\section{Area law for threshold variation from random interface charge}

\subsection{Premises and conventions}

A transistor with a two-dimensional channel has gate width $W$, gate length $L$ and gated area $A=WL$. The $z$ axis points from the channel to the gate. The gate dielectric fills $0<z<t$, the channel and everything beneath it fill $z<0$, and the random charges lie in the interface plane $z=0$. The elementary charge is $q>0$, and $C$ denotes the gate-dielectric capacitance \emph{per unit area}. Angle brackets denote the average over the gated area at fixed $z$,
\begin{equation}
\langle u\rangle(z)=\frac{1}{A}\int_A u(x,y,z)\,dx\,dy ,
\end{equation}
while $\mathrm{E}$ and $\mathrm{Var}$ denote the mean and variance over an ensemble of nominally identical devices. The derivation rests on four premises.

\begin{enumerate}
\item The dielectric contains no charge, its permittivity $\varepsilon(z)$ depends on $z$ alone, and no electric flux crosses its side faces. The gate is an equipotential.
\item Charge-sheet closure: the state of the channel enters through the averaged interface potential $\varphi_s=\langle\varphi\rangle(0)$. The averaged displacement just below the interface, $D_-=\langle D_z\rangle(0^-)$, is a function of $\varphi_s$ that is the same in every device.
\item The threshold voltage $V_T$ is the gate voltage at which $\varphi_s$ reaches a fixed value $\varphi_t$. By premise 2, $D_-$ then has a fixed value $D_t$.
\item Each interface charge is $+q$ or $-q$. The charges are placed and signed independently of one another, with a uniform mean number $N$ per unit area, both signs counted. A fraction $f$ of them is positive on average.
\end{enumerate}

\subsection{Threshold shift caused by a given charge}

In the dielectric $\nabla\cdot\mathbf D=0$. Averaging this equation over the area and applying the divergence theorem to its lateral part gives
\begin{equation}
\frac{d\langle D_z\rangle}{dz}=-\frac{1}{A}\oint \mathbf D\cdot\mathbf n\,dl=0 ,
\end{equation}
because no flux crosses the side faces. Hence $\langle D_z\rangle$ has one value, $D_+$, throughout the dielectric, even though the local field varies around each point charge.

Since $\varepsilon$ depends on $z$ alone, $\langle E_z\rangle=D_+/\varepsilon(z)$. Let $\varphi_g$ be the electrostatic potential at the gate. Integrating $\langle E_z\rangle=-d\langle\varphi\rangle/dz$ from the interface to the gate yields
\begin{equation}
\varphi_g-\varphi_s=-D_+\int_0^t\frac{dz}{\varepsilon(z)}=-\frac{D_+}{C},
\qquad
\frac1C=\int_0^t\frac{dz}{\varepsilon(z)} .
\label{eq:drop}
\end{equation}
The potential of a point charge diverges as the inverse distance, which is integrable over a plane, so $\langle\varphi\rangle$ is continuous at $z=0$ and $\varphi_s$ is well defined.

The gate potential is $\varphi_g=V_G-V_0$, where $V_G$ is the applied gate voltage and the constant $V_0$ contains the work-function difference. Equation \eqref{eq:drop} becomes
\begin{equation}
D_+=-C\,(V_G-V_0-\varphi_s).
\label{eq:dplus}
\end{equation}

Let $Q$ be the total interface charge in the area $A$. Gauss's law for a flat box that encloses the interface, with its height taken to zero, reads
\begin{equation}
D_+-D_-=\frac{Q}{A}.
\label{eq:gauss}
\end{equation}
At threshold, $V_G=V_T$, $\varphi_s=\varphi_t$ and $D_-=D_t$. Inserting these values and equation \eqref{eq:dplus} into equation \eqref{eq:gauss} gives
\begin{equation}
-C\,(V_T-V_0-\varphi_t)-D_t=\frac{Q}{A},
\end{equation}
and therefore
\begin{equation}
V_T=V_0+\varphi_t-\frac{D_t}{C}-\frac{Q}{CA}.
\label{eq:vt}
\end{equation}
The first three terms are the same in every device. One positive elementary charge lowers $V_T$ by $q/(CA)$, wherever in the gated area it lies. The variance of the threshold voltage follows from that of the charge:
\begin{equation}
\mathrm{Var}(V_T)=\frac{\mathrm{Var}(Q)}{C^2A^2}.
\label{eq:varvt}
\end{equation}

\subsection{Variance of the interface charge}

Divide the area into $M$ equal cells, each holding at most one charge. The mean number of charges in the device is $\lambda=NA$, so a cell is occupied with probability $p=\lambda/M$, where $M\ge\lambda$. Let $X_j$ be the charge in cell $j$ in units of $q$. It equals $+1$ with probability $pf$, $-1$ with probability $p(1-f)$, and $0$ with probability $1-p$. With $m=2f-1$,
\begin{equation}
\mathrm{E}(X_j)=pf-p(1-f)=pm,
\qquad
\mathrm{E}(X_j^2)=pf+p(1-f)=p .
\end{equation}
The variance of one cell is thus $p-p^2m^2$. The cells are independent, so their covariances vanish and their variances add. For $S=\sum_jX_j$ this gives
\begin{equation}
\mathrm{Var}(S)=M\,(p-p^2m^2)=\lambda\,(1-m^2p).
\label{eq:finite}
\end{equation}

Charges that may lie anywhere in the plane correspond to $M\to\infty$ at fixed $\lambda$. Then $p\to0$ and
\begin{equation}
\mathrm{Var}(S)\to\lambda=NA .
\label{eq:poisson}
\end{equation}
The sign fraction $f$ has dropped out: the variance depends on the total density of charges, not on their net density.

The characteristic function identifies the limiting distribution. For $M$ independent cells,
\begin{equation}
\mathrm{E}\!\left(e^{ikS}\right)=\left[1+\frac{\lambda g(k)}{M}\right]^M\to e^{\lambda g(k)},
\qquad
g(k)=fe^{ik}+(1-f)e^{-ik}-1 .
\end{equation}
The limit factorises as
\begin{equation}
e^{\lambda g(k)}=
\exp\!\left[\lambda f\,(e^{ik}-1)\right]
\exp\!\left[\lambda(1-f)\,(e^{-ik}-1)\right].
\end{equation}
Hence $S$ is the difference of two independent Poisson counts with means $\lambda f$ and $\lambda(1-f)$. The variance of a Poisson count equals its mean, and the variances of independent counts add also in their difference. Their sum is $\lambda$, in agreement with equation \eqref{eq:poisson}.

\subsection{The area law}

With $Q=qS$, equation \eqref{eq:poisson} gives $\mathrm{Var}(Q)=q^2NA$. Substitution into equation \eqref{eq:varvt} yields
\begin{equation}
\mathrm{Var}(V_T)=\frac{q^2NA}{C^2A^2}=\frac{q^2N}{C^2A},
\end{equation}
and the standard deviation is
\begin{equation}
\boxed{\;\sigma(V_T)=\frac{q}{C}\sqrt{\frac{N}{WL}}\;}
\label{eq:law}
\end{equation}

The number of charges fluctuates by $\sqrt{NA}$, while the shift per charge is proportional to $1/A$. Their product varies as $A^{-1/2}$, so a fourfold area halves the spread. The mean shift $-qmN/C$, in contrast, does not depend on area. In terms of the total dielectric capacitance $C_{\mathrm{tot}}=CWL$, the same law reads $\sigma(V_T)=q\sqrt{NWL}/C_{\mathrm{tot}}$. For two devices with independent interface charges the variances add, so the difference of their threshold voltages has standard deviation $\sqrt2\,\sigma(V_T)$.

If the charges are confined to discrete sites of area $A_c$, with at most one charge per site, the cells are these sites and $M$ stays finite. Equation \eqref{eq:finite} then applies with $p=NA_c$. At equal mean number of charges, the spread is the value from equation \eqref{eq:law} multiplied by
\begin{equation}
r=\sqrt{1-m^2NA_c}.
\label{eq:r}
\end{equation}

\subsection{Numerical illustration}

Consider a WSe$_2$ channel with $W=50$~nm and $L=15$~nm under an equivalent oxide thickness $t_{\mathrm{eq}}=1$~nm. This thickness is defined by $C=\varepsilon_0\kappa/t_{\mathrm{eq}}$, with an assumed reference relative permittivity $\kappa=3.9$. The density of interface charges is assumed to be $N=0.01$~nm$^{-2}$, and all charges are assumed positive, so that $m=1$. The results below are those of this model device.

The gated area is $750$~nm$^2$ and the capacitance per unit area is $C=0.0345$~F\,m$^{-2}$. The mean number of charges is $\lambda=7.50$, and each charge lowers the threshold voltage by $q/(CA)=6.19$~mV. The mean threshold voltage is lowered by $qN/C=46.4$~mV, and equation \eqref{eq:law} gives the spread
\begin{equation}
\sigma(V_T)=\frac{q}{C}\sqrt{\frac{N}{WL}}=16.9\ \mathrm{mV}.
\end{equation}
For a pair of such devices, the standard deviation of the threshold difference is $24.0$~mV.

The threshold shift or spread, in magnitude, is plotted against the gated area for $N=0.01$~nm$^{-2}$, $t_{\mathrm{eq}}=1$~nm and $\kappa=3.9$, with all charges positive. The mean shift stays constant, while the spread falls as $A^{-1/2}$ and the shift per charge as $A^{-1}$. The three lines meet at $A=1/N=100$~nm$^2$, where a device holds one charge on average; at larger areas, including that of the model device, the spread lies below the mean shift.

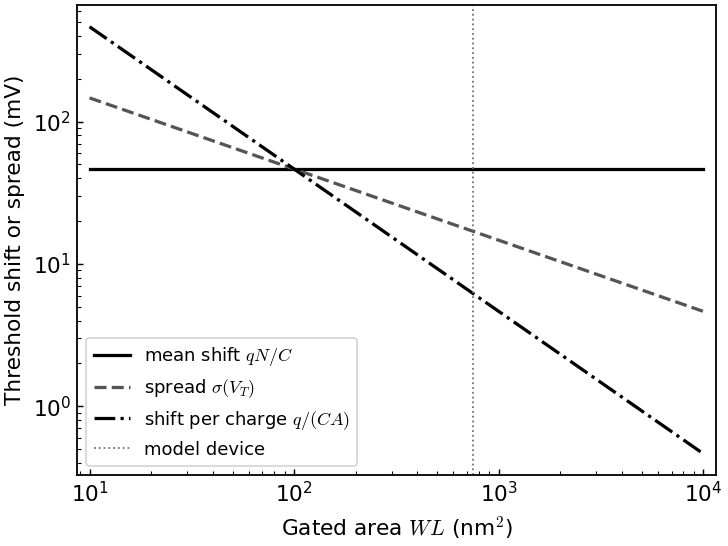

To evaluate the effect of discrete sites, assume one site per in-plane unit cell of WSe$_2$. The compiled lattice constant of the 2H crystal is $a=3.282$~\AA\ (300~K, listed by arXiv:1605.07067). The hexagonal cell has area $A_c=\sqrt3\,a^2/2=0.0933$~nm$^2$, so $0.0933$ percent of the sites are occupied on average. By equation \eqref{eq:r}, confinement to these sites reduces the spread by $0.0467$ percent.